Each curve tests a power series against an exact result: $\ln\kappa$, minus the free energy per vertex over $k_BT$, in the F model, an idealized square lattice of hydrogen bonds. The expansion variable $\lambda$ shrinks to zero as $T$ rises to $T_c$.

**1. Find the turn.** Follow each curve to its lowest point and note $n$. Beyond it, every added term makes the result worse.

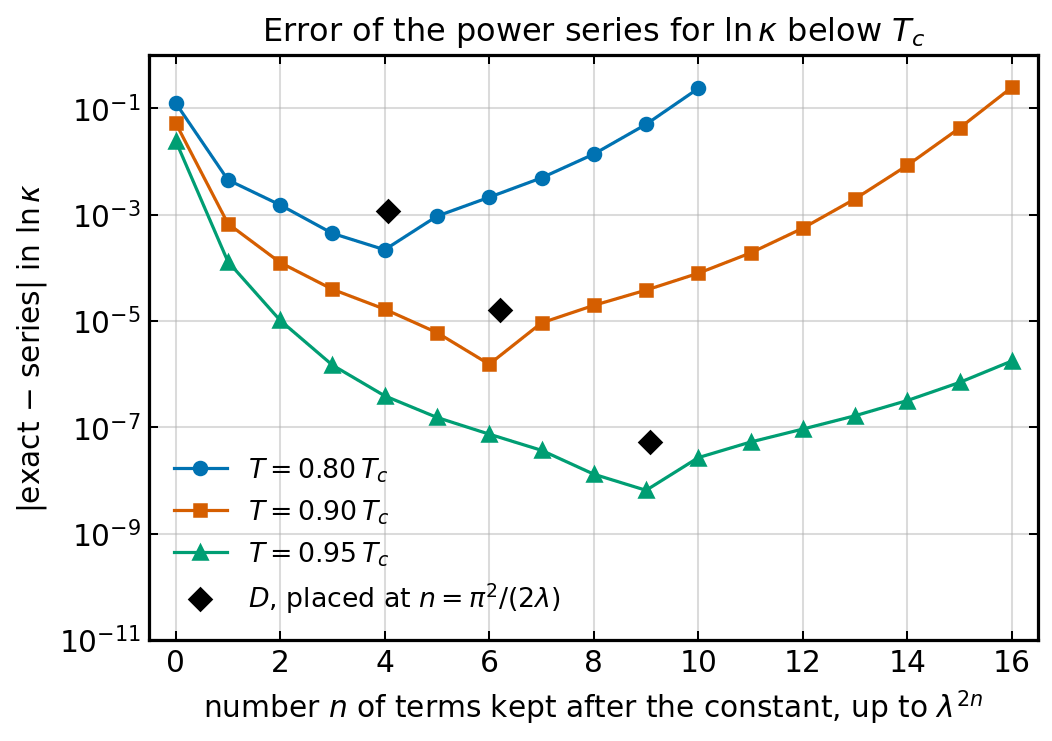

**2. Explain the turn.** At large $n$, terms scale as $(2n-1)!\,(\lambda/\pi^2)^{2n}$. The factorial overtakes the power near $n^*=\pi^2/(2\lambda)$, where the diamonds stand.

**3. Read the law.** The diamonds' height is $D\approx4e^{-\pi^2/\lambda}=4e^{-2n^*}$, the size of the free energy's singular part, which no power of $\lambda$ can represent. Each step right should therefore lower a diamond by $e^2\approx7.4$. Test this from the first diamond to the last: five steps predict a factor of $e^{10}\approx2\times10^4$. Compare the vertical drop. The curves' minima follow the same trend, up to about a decade lower.

**4. Use it.** At $T=0.99\,T_c$, $\lambda=0.237$. Where should you stop, and how high is the diamond?

*Answer:* $n^*\approx21$ and $D\approx3\times10^{-18}$. Double-precision arithmetic would hide this turn beneath rounding error.